\section*{Band filling and the carrier density of a semimetal}

A band is a fixed number of places for electrons. Counting these places shows when a crystal must have a partly filled band. When two bands overlap in energy, the same count fixes the Fermi level and the carrier density. Below, the count is carried out on a ring of four cells, extended to a long chain and a cubic crystal, and compared with the general law for parabolic bands. The law is then applied to a model semimetal contact film.

The premises throughout are independent electrons in a fixed periodic potential, two spin states of equal energy for each Bloch state, and zero temperature.

\section{Places in a band}

Take a crystal of $N=N_1N_2N_3$ primitive cells with periodic boundary conditions. The allowed wave vectors are
\begin{equation}
\mathbf k=\sum_{i=1}^{3}\frac{m_i}{N_i}\,\mathbf b_i ,\qquad m_i=0,1,\dots,N_i-1 ,
\end{equation}
where $\mathbf b_i$ are the primitive reciprocal vectors. There are $N$ of them. A band has one orbital state at each $\mathbf k$, and each orbital state takes two electrons, so a band holds $2N$ electrons, or two per primitive cell.

Let the crystal have $\nu$ electrons per primitive cell, with $\nu$ a whole number. If every band were either full or empty, with $b$ full bands, then
\begin{equation}
\nu N=2Nb \quad\Longrightarrow\quad \nu=2b .
\end{equation}
An odd $\nu$ contradicts this equation. At least one band is then partly filled, and such a crystal is called a band metal here.

An even $\nu=2b$ permits full bands but does not enforce them. Number the bands by rising energy at each $\mathbf k$. Let $E_v$ be the maximum of band $b$ and $E_c$ the minimum of band $b+1$. Two cases follow.
\begin{itemize}
\item If $E_c>E_v$, the ground state has $b$ full bands, and a gap separates them from the empty ones.
\item If $E_c<E_v$, moving an electron from the top of band $b$ to the bottom of band $b+1$ lowers the energy by the overlap
\begin{equation}
E_0=E_v-E_c>0 .
\end{equation}
Both bands are then partly filled.
\end{itemize}

In the second case, assume that all bands below $b$ stay full and all bands above $b+1$ stay empty. Every electron in band $b+1$ has left one empty place in band $b$. With $n$ the density of electrons in the upper band and $p$ the density of empty places (holes) in the lower band,
\begin{equation}
n=p .
\end{equation}

As an example of the count, consider a model crystal of atoms that contribute five valence electrons each. With one atom per primitive cell, $\nu=5$ is odd and the crystal is a band metal. With two atoms per primitive cell, $\nu=10$ is even and could fill five bands. Whether it does so depends on the sign of $E_c-E_v$.

\section{A ring of four cells}

The overlap case can be solved completely on a small ring. Place four cells with spacing $a$ on a ring, with two orbitals in each cell. One orbital is even and the other odd under a mirror plane that contains the chain, so no matrix element connects them. Each orbital couples to its own kind in the neighbouring cells, with matrix elements $+t_e$ for the first and $+t_h$ for the second, both positive. With on-site energies $E_c+2t_e$ and $E_v-2t_h$ the two bands are
\begin{equation}
E_1(k)=E_c+2t_e(1+\cos ka),\qquad
E_2(k)=E_v-2t_h(1-\cos ka).
\end{equation}
The upper band $E_1$ has its minimum $E_c$ at $ka=\pi$. The lower band $E_2$ has its maximum $E_v$ at $ka=0$. Their separation at fixed $k$ is
\begin{equation}
E_1(k)-E_2(k)=-E_0+2t_e(1+\cos ka)+2t_h(1-\cos ka),
\end{equation}
which is linear in $\cos ka$ and runs between $4t_e-E_0$ and $4t_h-E_0$. The choice
\begin{equation}
0<E_0<4\min(t_e,t_h)
\end{equation}
keeps it positive at every $k$. The bands then overlap in energy without crossing at any $k$.

On the ring, $ka$ takes the values $0,\pm\pi/2,\pi$. The levels are
\begin{equation}
\begin{aligned}
\text{upper band:}\quad & E_c,\;\; E_c+2t_e\ (\text{twice}),\;\; E_c+4t_e ,\\
\text{lower band:}\quad & E_v,\;\; E_v-2t_h\ (\text{twice}),\;\; E_v-4t_h .
\end{aligned}
\end{equation}
Each band has four levels and eight places, as the rule requires.

\subsection{Two electrons per cell}

With $\nu=2$ there are eight electrons. Begin with the lower band full. Moving the two electrons at $E_v$ down to $E_c$ changes the total energy by $-2E_0$. Moving one more electron, from $E_v-2t_h$ to $E_c+2t_e$, would cost
\begin{equation}
(E_c+2t_e)-(E_v-2t_h)=2(t_e+t_h)-E_0 .
\end{equation}
This cost is positive, because $E_0<4\min(t_e,t_h)\le 2(t_e+t_h)$. The transfer therefore stops after one pair. The ground state has two electrons in the upper band and two holes in the lower band, and its total energy is
\begin{equation}
E_{\rm tot}=2E_c+6E_v-16t_h .
\end{equation}

For numbers, take the assumed model parameters $t_e=$ 0.5 eV, $t_h=$ 0.3 eV and $E_0=$ 0.4 eV, and measure energies from $E_c$. The highest filled level is then $E_c=0$, the lowest empty level is $E_v$ at 0.4 eV, and the total energy is −2.40 eV. The upper band contains 0.50 electrons per cell.

\subsection{One electron per cell}

With $\nu=1$ and the same levels there are four electrons. Two of them fill $E_v-4t_h$. The other two go into the pair of levels at $E_v-2t_h$, which lies below $E_c$ because $E_0<2t_h$ for these parameters. This pair offers four places, so half of them stay empty. The lower band holds four electrons in eight places and is partly filled, as an odd count demands.

\section{Where the Fermi level lies}

The same model can be solved for a ring of any even number $N$ of cells. Let $\kappa$ be the distance of $ka$ from the band extremum, which is $\pi$ for the upper band and $0$ for the lower one. For even $N$ both bands have the same set of $\kappa$ values, the multiples of $2\pi/N$. With $w=1-\cos\kappa$ the levels are
\begin{equation}
E_1=E_c+2t_e w,\qquad E_2=E_v-2t_h w .
\end{equation}
Define
\begin{equation}
s=\frac{E_0}{2(t_e+t_h)},\qquad
E_F=E_c+E_0\,\frac{t_e}{t_e+t_h}=E_c+2t_e s=E_v-2t_h s .
\label{eq:EFring}
\end{equation}
An upper-band level lies below $E_F$ when $w<s$. A lower-band level lies above $E_F$ when $w<s$. The condition is the same, so filling all levels below $E_F$ gives equal numbers of electrons and holes. If no level has $w=s$, this $E_F$ separates the filled from the empty levels of the ground state for every even $N$.

The Fermi level cuts both bands: the upper band dips below it near $ka=\pm\pi$, and the lower band rises above it around $ka=0$, yet the two bands do not cross at any $k$. The curves are $E_1(k)$ and $E_2(k)$, measured from $E_c$, for $t_e=$ 0.5 eV, $t_h=$ 0.3 eV and $E_0=$ 0.4 eV.

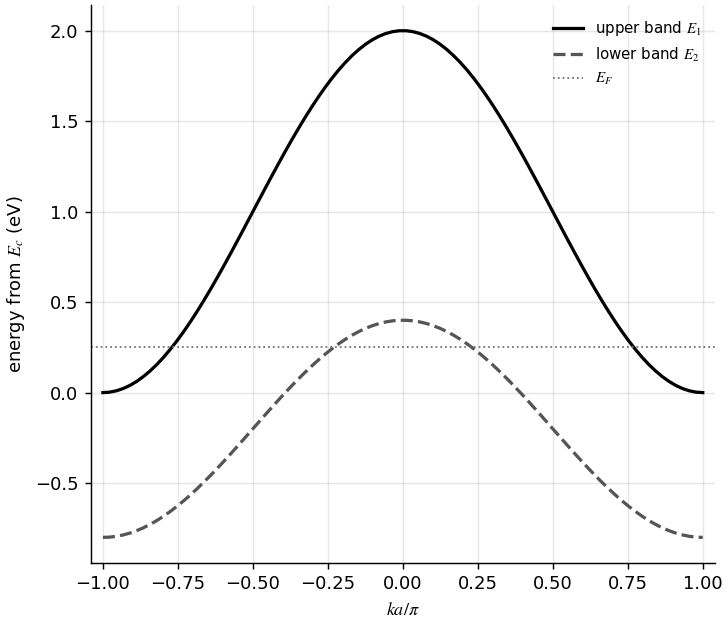

For 40 cells and the parameters above, the condition $w<s$ holds for 9 values of $\kappa$, which gives 18 electrons in the upper band. The highest filled level is at 0.224 eV and the lowest empty level at 0.285 eV. The value from equation (\ref{eq:EFring}) is 0.250 eV and lies between them.

In a long chain the values of $\kappa$ become dense. The condition $w<s$ selects $|\kappa|<\kappa_F$, and the density per unit length $n_1$ follows from the spacing $2\pi/N$ and the two spin states:
\begin{equation}
\kappa_F=\arccos(1-s),\qquad n_1a=\frac{2\kappa_F}{\pi} .
\end{equation}
If the band is replaced by its parabola, $1-\cos\kappa\to\kappa^2/2$, the result becomes $\kappa_F=\sqrt{2s}$ and $n_1a=2\sqrt{2s}/\pi$. The table collects the values for $s=$ 0.250.

\begin{center}
\begin{tabular}{lcc}
Model & Carriers per cell & $E_F-E_c$ (eV)\\
\hline
Ring, 4 cells & 0.500 & between 0 and 0.4\\
Ring, 40 cells & 0.450 & between 0.224 and 0.285\\
Long chain, cosine bands & 0.460 & 0.250\\
Long chain, parabolic bands & 0.450 & 0.250
\end{tabular}
\end{center}

The last two rows have the same Fermi level. The curvature at the extrema defines the effective masses (the hole mass is counted positive),
\begin{equation}
m_e=\frac{\hbar^2}{2t_ea^2},\qquad m_h=\frac{\hbar^2}{2t_ha^2},
\end{equation}
so equation (\ref{eq:EFring}) can be written as
\begin{equation}
E_F-E_c=E_0\,\frac{m_h}{m_e+m_h}.
\label{eq:share}
\end{equation}
In this model the division of the overlap holds for the full cosine bands as well as for their parabolas, since both bands depend on $\kappa$ through the same function $w$.

\section{The general law in three dimensions}

Now let the upper band have $g_e$ equivalent minima (valleys) and the lower band $g_h$ equivalent maxima. Valleys on a zone boundary are counted as whole ellipsoids after their parts have been joined by reciprocal vectors. Near each minimum, with $\mathbf q$ measured from it along the principal axes,
\begin{equation}
E=E_c+\frac{\hbar^2}{2}\left(\frac{q_1^2}{m_1}+\frac{q_2^2}{m_2}+\frac{q_3^2}{m_3}\right),
\qquad m_{{\rm dos},e}=(m_1m_2m_3)^{1/3}.
\end{equation}
The lower band has the corresponding downward form, with positive masses and the mean $m_{{\rm dos},h}$. Both forms are taken to hold up to $E_F$, with no overlap between valleys of the same band.

The states of one valley below $E_F$ fill an ellipsoid of volume
\begin{equation}
V_q=\frac{4\pi}{3}\left(\frac{2m_{{\rm dos},e}(E_F-E_c)}{\hbar^2}\right)^{3/2}.
\end{equation}
With two spins, the density of states in $\mathbf q$ space is $2/(2\pi)^3$ per unit crystal volume. Multiplying by $V_q$ and by $g_e$, and absorbing $g_e$ into the mass, gives
\begin{equation}
n=\frac{1}{3\pi^2}\left(\frac{2M_e(E_F-E_c)}{\hbar^2}\right)^{3/2},\qquad
M_e=g_e^{2/3}m_{{\rm dos},e}.
\label{eq:n}
\end{equation}
The hole density $p$ has the same form with $M_h=g_h^{2/3}m_{{\rm dos},h}$ and $E_v-E_F$. Setting $n=p$ gives $M_e(E_F-E_c)=M_h(E_v-E_F)$. Since the two energies add up to $E_0$,
\begin{equation}
E_F-E_c=E_0\,\frac{M_h}{M_e+M_h}.
\label{eq:EF}
\end{equation}
Inserting this into equation (\ref{eq:n}) leaves a formula without the Fermi level:
\begin{equation}
n=p=\frac{1}{3\pi^2}\left(\frac{2\mu E_0}{\hbar^2}\right)^{3/2},\qquad
\mu=\frac{M_eM_h}{M_e+M_h}.
\label{eq:nmu}
\end{equation}
The density grows as $E_0^{3/2}$ at fixed masses and valley numbers. The band with the smaller $M$ takes the larger part of the overlap energy.

\section{A cubic crystal as a test of the law}

The chain has a direct extension to a simple cubic lattice of spacing $a$. Keep the two kinds of orbitals, still uncoupled, and let each couple to its own kind along $x$, $y$ and $z$. With $\kappa_i$ measured from $(\pi,\pi,\pi)$ for the upper band and from the origin for the lower band, the levels are again $E_c+2t_ew$ and $E_v-2t_hw$, now with
\begin{equation}
w=\sum_{i=x,y,z}(1-\cos\kappa_i)=2\sum_{i=x,y,z}\sin^2\frac{\kappa_i}{2}.
\end{equation}
The argument with $w<s$ applies unchanged, so equation (\ref{eq:EFring}) gives the Fermi level of the cubic crystal too. There is one valley in each band and the masses are isotropic, so $M_e=m_e$ and $M_h=m_h$. Equation (\ref{eq:EF}) thus agrees with the lattice model at any overlap allowed above.

The density needs the volume of the region $w<s$. Substitute $\sin(\kappa_i/2)=\beta u_i$ with $\beta=\sqrt{s/2}$. The region becomes the unit ball, and
\begin{equation}
na^3=\frac{2}{(2\pi)^3}\int_{|\mathbf u|<1}\;\prod_{i=x,y,z}\frac{2\beta}{\sqrt{1-\beta^2u_i^2}}\;d^3u .
\label{eq:cubic}
\end{equation}
Replacing each square root by 1 gives
\begin{equation}
na^3=\frac{(2s)^{3/2}}{3\pi^2},
\end{equation}
which is equation (\ref{eq:n}) for this crystal, because $2M_e(E_F-E_c)/\hbar^2=2s/a^2$. Each square root in equation (\ref{eq:cubic}) is at most 1, so the cosine bands hold more carriers than their parabolas. Expanding the integrand to order $\beta^2$, and using the mean of $|\mathbf u|^2$ over the unit ball, which is $3/5$, gives
\begin{equation}
\frac{n_{\rm lattice}}{n_{\rm parabolic}}=1+\frac{3s}{20}+O(s^2).
\end{equation}

With the same $t_e$, $t_h$ and $E_0$ as before, the integral gives 0.0124 carriers per cell and the parabolic law gives 0.0119. The lattice value is higher by 3.9 per cent. The ratio tends to 1 as $s\to0$, which is the parabolic limit of the model.

\section{Numbers for a model contact film}

Consider a model semimetal used as a contact film, thick enough to be treated as a bulk crystal. All its parameters are assumed: an even electron count, an overlap of 0.5 eV, 3 electron valleys with a density-of-states mass of 0.15 free-electron masses each, and 1 hole valley with a mass of 0.25 free-electron masses.

\begin{enumerate}
\item Absorb the valley numbers into the masses. This gives $M_e=$ 0.312 and $M_h=$ 0.250 free-electron masses. A single electron valley has the smaller mass, but the valleys together make $M_e$ larger than $M_h$.
\item Divide the overlap with equation (\ref{eq:EF}). The Fermi level lies 0.222 eV above $E_c$ and 0.278 eV below $E_v$.
\item Insert the first energy into equation (\ref{eq:n}). The electron density is 0.0830 nm$^{-3}$.
\item Check neutrality with the second energy. The hole density is 0.0830 nm$^{-3}$, equal to the electron density.
\end{enumerate}

The total number of mobile carriers of both signs is $n+p=2n$, or 0.166 nm$^{-3}$, while their net charge is zero.

\section{Exercises with solutions}

\textbf{1. Overlap for a required density.} Which overlap gives the film an electron density of 0.1 nm$^{-3}$ at unchanged masses and valley numbers?

\emph{Solution.} Solving equation (\ref{eq:nmu}) for the overlap gives
\begin{equation}
E_0=\frac{\hbar^2(3\pi^2n)^{2/3}}{2\mu},
\end{equation}
which is 0.566 eV.

\textbf{2. Half the overlap.} By what factor does the density fall if the overlap is halved at unchanged masses and valley numbers?

\emph{Solution.} Since $n\propto E_0^{3/2}$, the factor is $2^{3/2}$, or 2.83.

\textbf{3. Three electrons per cell.} Fill the ring of four cells with twelve electrons, using the parameters given for it.

\emph{Solution.} Because $E_0<2t_e$, the level $E_v$ lies below $E_c+2t_e$. Eight electrons fill the lower band and two fill $E_c$. The last two occupy half of the four places at $E_c+2t_e$. The upper band holds four electrons in eight places, so the odd count again leaves a partly filled band.